**Student:** Before I trust a ratio pyrometer on my silicon substrate, I want to attack its error formula. For channels $\lambda_1<\lambda_2$ and emissivities $\varepsilon_1,\varepsilon_2$ it says

$$\frac1T-\frac1{T_q}=\frac{L}{c_2}\ln\frac{\varepsilon_1}{\varepsilon_2},\qquad L=\frac{\lambda_1\lambda_2}{\lambda_2-\lambda_1},\qquad c_2=\frac{hc}{k_B}.$$

Here $T$ is the true temperature and $T_q$ the ratio temperature. My channels are 900 nm and 1000 nm, so $L$ is 9000 nm. The substrate is at 1000 K. Doesn't the derivation use Wien's law?

**Lecturer:** It does. Take narrow channels with equal, calibrated response, and let all the detected light be thermal emission from the substrate. Wien's law makes each signal proportional to $\varepsilon_i\lambda_i^{-5}e^{-x_i}$, with $x_i=c_2/(\lambda_iT)$. The signal ratio is then

$$\frac{S_1}{S_2}=\frac{\varepsilon_1}{\varepsilon_2}\left(\frac{\lambda_2}{\lambda_1}\right)^5e^{-c_2/(LT)},$$

because $1/\lambda_1-1/\lambda_2=1/L$. The instrument sets the emissivity ratio to 1 and solves the same expression for $T_q$:

$$e^{-c_2/(LT_q)}=\frac{\varepsilon_1}{\varepsilon_2}\,e^{-c_2/(LT)}.$$

The logarithm gives your formula. A common gray factor cancels in $\varepsilon_1/\varepsilon_2$, and an error in that ratio is multiplied by $L$.

**Student:** Then I object. The instrument behaves as if it worked at wavelength $L$, and there $c_2/(LT)$ is just 1.60. Suppose a single channel at $L$ looked at a black body and I inverted its signal with Wien's law. Planck's law would give me a reading $T_s$ with

$$\frac1{T_s}=\frac1T+\frac{L}{c_2}\ln\left(1-e^{-c_2/(LT)}\right).$$

That is 1165 K, too high by 165 K. Why should I accept Wien's law for the ratio?

**Lecturer:** Your single-channel calculation is right, but the ratio instrument receives no light at $L$. Put Planck's law into the two channels that do receive light. Each Wien signal is divided by $1-u_i$, where $u_i=e^{-x_i}$. Keep the instrument's Wien inversion. The logarithm of the signal ratio gains one term:

$$\frac1T-\frac1{T_q}=\frac{L}{c_2}\left[\ln\frac{\varepsilon_1}{\varepsilon_2}+\ln\frac{1-u_2}{1-u_1}\right].$$

To first order in $u_1$ and $u_2$, the new logarithm is $-(u_2-u_1)$. So

$$\frac1T-\frac1{T_q}\simeq\frac{L}{c_2}\left[\ln\frac{\varepsilon_1}{\varepsilon_2}-(u_2-u_1)\right].$$

**Student:** The correction is still multiplied by $L$. You've moved the exponentials to the channel wavelengths, but the amplification remains.

**Lecturer:** It remains, and it acts on a difference. Take a gray surface, $\varepsilon_1=\varepsilon_2$, so that the emissivity term is zero. To first order the reading changes by

$$T_q-T\simeq-\frac{LT^2}{c_2}(u_2-u_1).$$

Now use $x_1-x_2=c_2/(LT)$:

$$T_q-T\simeq-T\,\frac{e^{-x_2}-e^{-x_1}}{x_1-x_2}
=-T\,\frac{1}{x_1-x_2}\int_{x_2}^{x_1}e^{-x}\,dx.$$

The last factor is the mean of $e^{-x}$ between the two channels. Since $e^{-x}$ falls with $x$, the mean lies between $u_1$ and $u_2$. The size of the correction therefore lies between $Tu_1$ and $Tu_2$, whatever the value of $L$.

**Student:** Put in my numbers.

**Lecturer:** Here they are for the gray surface at 1000 K:

| Quantity | Value |
|---|---|
| $x_1$ | 16.0 |
| $x_2$ | 14.4 |
| $u_1$ | 1.14 × 10⁻⁷ |
| $u_2$ | 5.64 × 10⁻⁷ |
| Lower bound $Tu_1$ | 1.14 × 10⁻⁴ K |
| Upper bound $Tu_2$ | 5.64 × 10⁻⁴ K |
| First correction, $T-T_q$ | 2.82 × 10⁻⁴ K |

The instrument reads low by the last entry. Your single channel at $L$ read high, so your estimate had the wrong sign as well as the wrong size.

**Student:** Why low?

**Lecturer:** Planck's law raises both signals above their Wien values, by factors $1/(1-u_i)$. Since $u_2>u_1$, the long-wavelength signal gains more. That lowers $S_1/S_2$, and the Wien inversion assigns a lower ratio to a lower temperature.

**Student:** Let me try to break it. I move the channels together. Then $L$ grows without bound, and the correction must grow with it.

**Lecturer:** Let both wavelengths approach $\lambda$ at fixed $T$. The interval from $x_2$ to $x_1$ closes on $x=c_2/(\lambda T)$, and the mean tends to the value of the function there:

$$T_q-T\;\to\;-T\,e^{-c_2/(\lambda T)}.$$

The difference $u_2-u_1$ shrinks in proportion to $1/L$, so the product stays finite. A fixed error in $\ln(\varepsilon_1/\varepsilon_2)$ has no such compensation. Its contribution to $1/T-1/T_q$ grows in proportion to $L$.

The gray-surface correction stays between its two bounds as the channels move together, and all three curves close on the same finite value. The plot shows the first-order correction $T-T_q$ and the bounds $Tu_1$ and $Tu_2$ against $\lambda_1$, with $\lambda_2$ held at 1000 nm and $T$ at 1000 K.

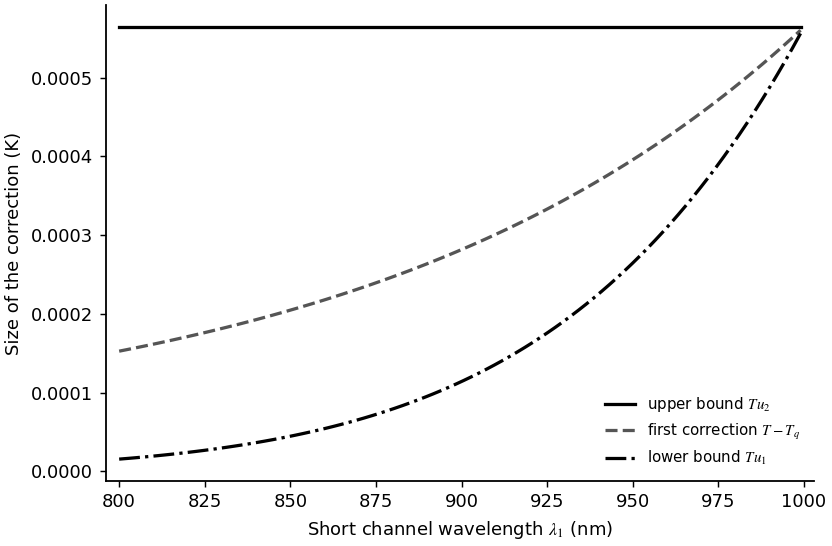

**Student:** So how does the correction compare with an emissivity error on my substrate?

**Lecturer:** For a model surface, take an assumed ratio $\varepsilon_1/\varepsilon_2$ of 1.02. The Wien formula gives $T_q$ as 1012.5 K, an error of 12.5 K. With the Planck term included, that reading drops by 2.89 × 10⁻⁴ K. The emissivity error is larger by a factor of 4.3 × 10⁴. The first number belongs to the assumed ratio, whereas the gray-surface correction in the table needs just the temperature and the two wavelengths.

**Student:** I could remove even that correction by calibrating on a black body, couldn't I?

**Lecturer:** For a gray surface, yes. Let $P(T)$ be the black-body signal ratio from Planck's law, and let the instrument find its reading $T_P$ from

$$P(T_P)=\frac{\varepsilon_1}{\varepsilon_2}P(T).$$

Equal emissivities give $T_P=T$. For unequal ones we need the slope:

$$\frac{d\ln P}{dT}=\frac{c_2}{T^2L_P},\qquad
\frac1{L_P}=\frac{1}{\lambda_1(1-u_1)}-\frac{1}{\lambda_2(1-u_2)}.$$

For small $\ln(\varepsilon_1/\varepsilon_2)$ the reading error is therefore

$$T_P-T\simeq\frac{L_PT^2}{c_2}\ln\frac{\varepsilon_1}{\varepsilon_2}.$$

**Student:** So now the amplification length itself has changed.

**Lecturer:** Yes. With the Wien inversion, Planck's law added an offset to $1/T_q$ and left the factor $L$ alone. With the Planck calibration the offset is gone and $L_P$ replaces $L$. Expanding to first order in the $u_i$ gives

$$\frac{L_P}{L}-1\simeq L\left(\frac{u_2}{\lambda_2}-\frac{u_1}{\lambda_1}\right).$$

In your setting this is 3.94 × 10⁻⁶, so the amplification is slightly stronger than the Wien formula says. For the assumed emissivity ratio it adds 4.88 × 10⁻⁵ K to the linear reading error.

**Student:** Then my objection fails because I used $L$ for two different jobs.

**Lecturer:** Yes. $L$ sets how strongly an error in the logarithm of the signal ratio moves the temperature. The channel wavelengths set how far Wien's law departs from Planck's law. For a gray surface at your temperature and channel wavelengths, both together give a reading that is low by 2.82 × 10⁻⁴ K.